## The Brillouin function from six levels: dilute Mn²⁺ in ZnSe

### Model and conventions

In the model used here, a magnetic field splits the ground multiplet of an ion into equally spaced levels. Their thermal populations determine the magnetization of the ions. Take ZnSe in which a small fraction of the cation sites carries Mn²⁺, at a temperature of 2 K. The premises are:

- Each Mn²⁺ ion has an assumed angular momentum $J=5/2$ and an assumed factor $g=$ 2. Its six states are degenerate at zero field, and higher multiplets are left out.
- The ions do not interact, and they are in thermal equilibrium.
- The field acting on each ion is $B=\mu_0H$, so the magnetization of the sample is left out of the field. $M$ denotes the magnetization of the ions alone.

With $g>0$ and $\mu_B>0$ the moment is opposite to the angular momentum, $\mu_z=-g\mu_BJ_z$, where $J_z$ is measured in units of $\hbar$. For $B$ along $z$ the energies are therefore

$$E_m=g\mu_BB\,m,\qquad m=-\tfrac52,-\tfrac32,-\tfrac12,\tfrac12,\tfrac32,\tfrac52 .$$

Two dimensionless fields are useful: the level spacing over $kT$, and the largest Zeeman energy over $kT$,

$$y=\frac{g\mu_BB}{kT},\qquad x=\frac{g\mu_BJB}{kT}=Jy .$$

### Closed solution

The partition function of one ion has six terms, which combine in pairs:

$$Z=\sum_m e^{-my}=2\left[\cosh\frac y2+\cosh\frac{3y}2+\cosh\frac{5y}2\right]=\frac{\sinh 3y}{\sinh (y/2)} .$$

The last form is the sum of a geometric series with ratio $e^{-y}$. Let $s=-\langle m\rangle$ be the mean projection antiparallel to the field, so that the mean moment along the field is $g\mu_Bs$. Since $\partial Z/\partial y=-\sum_m m\,e^{-my}$,

$$s=\frac{\partial\ln Z}{\partial y}
=\frac{\sinh\frac y2+3\sinh\frac{3y}2+5\sinh\frac{5y}2}{2\left[\cosh\frac y2+\cosh\frac{3y}2+\cosh\frac{5y}2\right]}
=3\coth 3y-\tfrac12\coth\frac y2 .$$

For $n$ ions per volume, $M=ng\mu_B\,s$.

At $B=$ 1 T the spacing is 0.116 meV and $y=$ 0.672. The populations $e^{-my}/Z$ are:

| $m$ | $E_m$ (meV) | population |
|---|---|---|
| $-5/2$ | −0.289 | 0.498 |
| $-3/2$ | −0.174 | 0.254 |
| $-1/2$ | −0.0579 | 0.130 |
| $1/2$ | 0.0579 | 0.0664 |
| $3/2$ | 0.174 | 0.0339 |
| $5/2$ | 0.289 | 0.0173 |

Weighting $-m$ with these populations gives $s=$ 1.56, which is the fraction 0.626 of the saturation value $5/2$.

### The general statement

For any $J$ the same geometric series has $2J+1$ terms:

$$Z=\frac{\sinh\left[(2J+1)y/2\right]}{\sinh(y/2)} .$$

Differentiating $\ln Z$ and inserting $y=x/J$ gives

$$M=ng\mu_BJ\,B_J(x),\qquad B_J(x)=a\coth(ax)-b\coth(bx),$$

$$a=\frac{2J+1}{2J},\qquad b=\frac1{2J}.$$

Here $B_J$ is the Brillouin function. For $J=5/2$ one has $a=6/5$ and $b=1/5$, so that $ax=3y$ and $bx=y/2$. Then $\tfrac52B_{5/2}(x)$ is identical to the six-level result for $s$.

Two limits bracket the family:

- For $J=1/2$, $a=2$ and $b=1$, and the identity $2\coth2x-\coth x=\tanh x$ gives $B_{1/2}(x)=\tanh x$.
- For $J\to\infty$ at fixed $x$, $a\to1$ and $b\coth(bx)\to1/x$. The result is the Langevin function $L(x)=\coth x-1/x$.

### Weak field: the Curie law

To first order in $y$ each Boltzmann factor is $1-my$. The terms linear in $m$ cancel in $Z$, and

$$s\simeq\frac y6\sum_m m^2=\frac{35}{12}\,y .$$

The slope is the mean square of $m$ over equally populated levels, which for general $J$ is $J(J+1)/3$. The next order follows from $\coth z=1/z+z/3-z^3/45+\dots$:

$$B_J(x)=\frac{J+1}{3J}\,x-\frac{a^4-b^4}{45}\,x^3+\dots,\qquad
s=\frac{35}{12}\,y-\frac{259}{144}\,y^3+\dots\quad\left(J=\tfrac52\right).$$

With $B=\mu_0H$, the linear term gives the zero-field susceptibility $\chi=\partial M/\partial H$ in SI units:

$$\chi=\frac{\mu_0\,n\,g^2J(J+1)\mu_B^2}{3kT}.$$

This is the Curie law, $\chi\propto1/T$ at fixed $n$.

For a number, let an assumed fraction of 0.1 percent of the cation sites carry Mn. The cubic cell of the zinc blende structure holds four cations. With the compiled room-temperature edge of ZnSe, 5.6676 Å (Albrecht 1997), used as the cell edge of the model, $n=$ 2.20 × 10¹⁹ cm⁻³. The model then gives $\chi=$ 0.00100 at 2 K and a saturation magnetization $M_s=ng\mu_BJ=$ 1020 A/m.

The ratio of the cubic to the linear term is $\tfrac{37}{60}y^2$ in magnitude. It reaches 1 percent at $B=$ 0.190 T, where the full six-level result lies 0.986 percent below the Curie line.

### Strong field: saturation

Writing each $\coth$ in terms of exponentials gives, for every finite $J$,

$$J\,B_J(x)=J-\frac1{e^{y}-1}+\frac{2J+1}{e^{(2J+1)y}-1}.$$

For $y\gg1$ the deficit is therefore

$$1-B_J(x)\simeq\frac1J\,e^{-x/J}.$$

In the six-level model this has a direct reading: the first excited level has relative population $e^{-y}$, and an ion in it has lost one unit of projection out of $5/2$. The exponential law requires $kT$ to be small compared with the level spacing, that is, $x\gg J$.

The Langevin limit keeps $x$ fixed while $J\to\infty$, so $y=x/J\to0$ and the spacing vanishes relative to $kT$. Its deficit is algebraic at large $x$:

$$1-L(x)=\frac1x-\frac2{e^{2x}-1}\simeq\frac1x .$$

### Comparison in numbers

The table compares $M/M_s$ for three values of $J$ at equal $x$, that is, at equal largest moment $g\mu_BJ$. The Curie line is the linear term for $J=5/2$.

| $B$ (T) | $x$ | Curie line $7x/15$ | six levels, $B_{5/2}$ | $J=1/2$, $\tanh x$ | $J\to\infty$, $L$ |
|---|---|---|---|---|---|
| 0.1 | 0.168 | 0.0784 | 0.0781 | 0.166 | 0.0559 |
| 1 | 1.68 | 0.784 | 0.626 | 0.933 | 0.477 |
| 2 | 3.36 | 1.57 | 0.860 | 0.998 | 0.705 |
| 5 | 8.40 | 3.92 | 0.986 | 1.00 | 0.881 |

In each row the six-level value lies between the two limits. The initial slopes $(J+1)/3J$ are $1$, $7/15$ and $1/3$ for $J=1/2$, $5/2$ and $\infty$.

The plot below shows $M/M_s$ against $x$ for the same three values of $J$, together with the Curie line for $J=5/2$, which is capped at saturation. The six-level curve starts along the Curie line, bends away below it and runs between the two limits. At the right edge it is nearly saturated, while the Langevin curve is still clearly below 1.

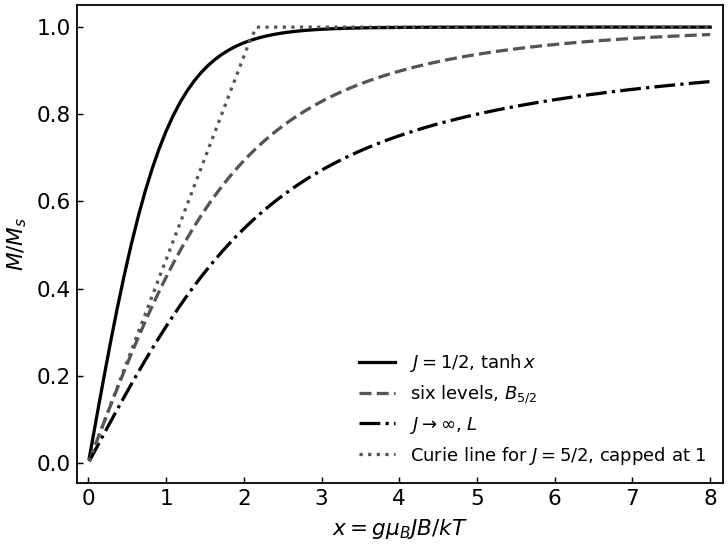

The Curie line reaches saturation at $x=3J/(J+1)=15/7$, which is $B=$ 1.28 T here. At that field the six levels give $M/M_s=$ 0.719.

At 5 T the six-level deficit is 0.0144, and its leading exponential term is 0.0139. The Langevin deficit at the same $x$ is 0.119, which is larger.

The two ends of the curve together fix $J$. Dividing the Curie law by $M_s$ removes the ion density:

$$J=\frac{3kT\,\chi}{\mu_0\,g\mu_B\,M_s}-1 .$$

With $g$ and $T$ known, the initial slope and the saturation value thus determine $J$, and $M_s=ng\mu_BJ$ then gives $n$. Under the stated premises, the six-level ion reproduces the general Brillouin result for $J=5/2$ at every field.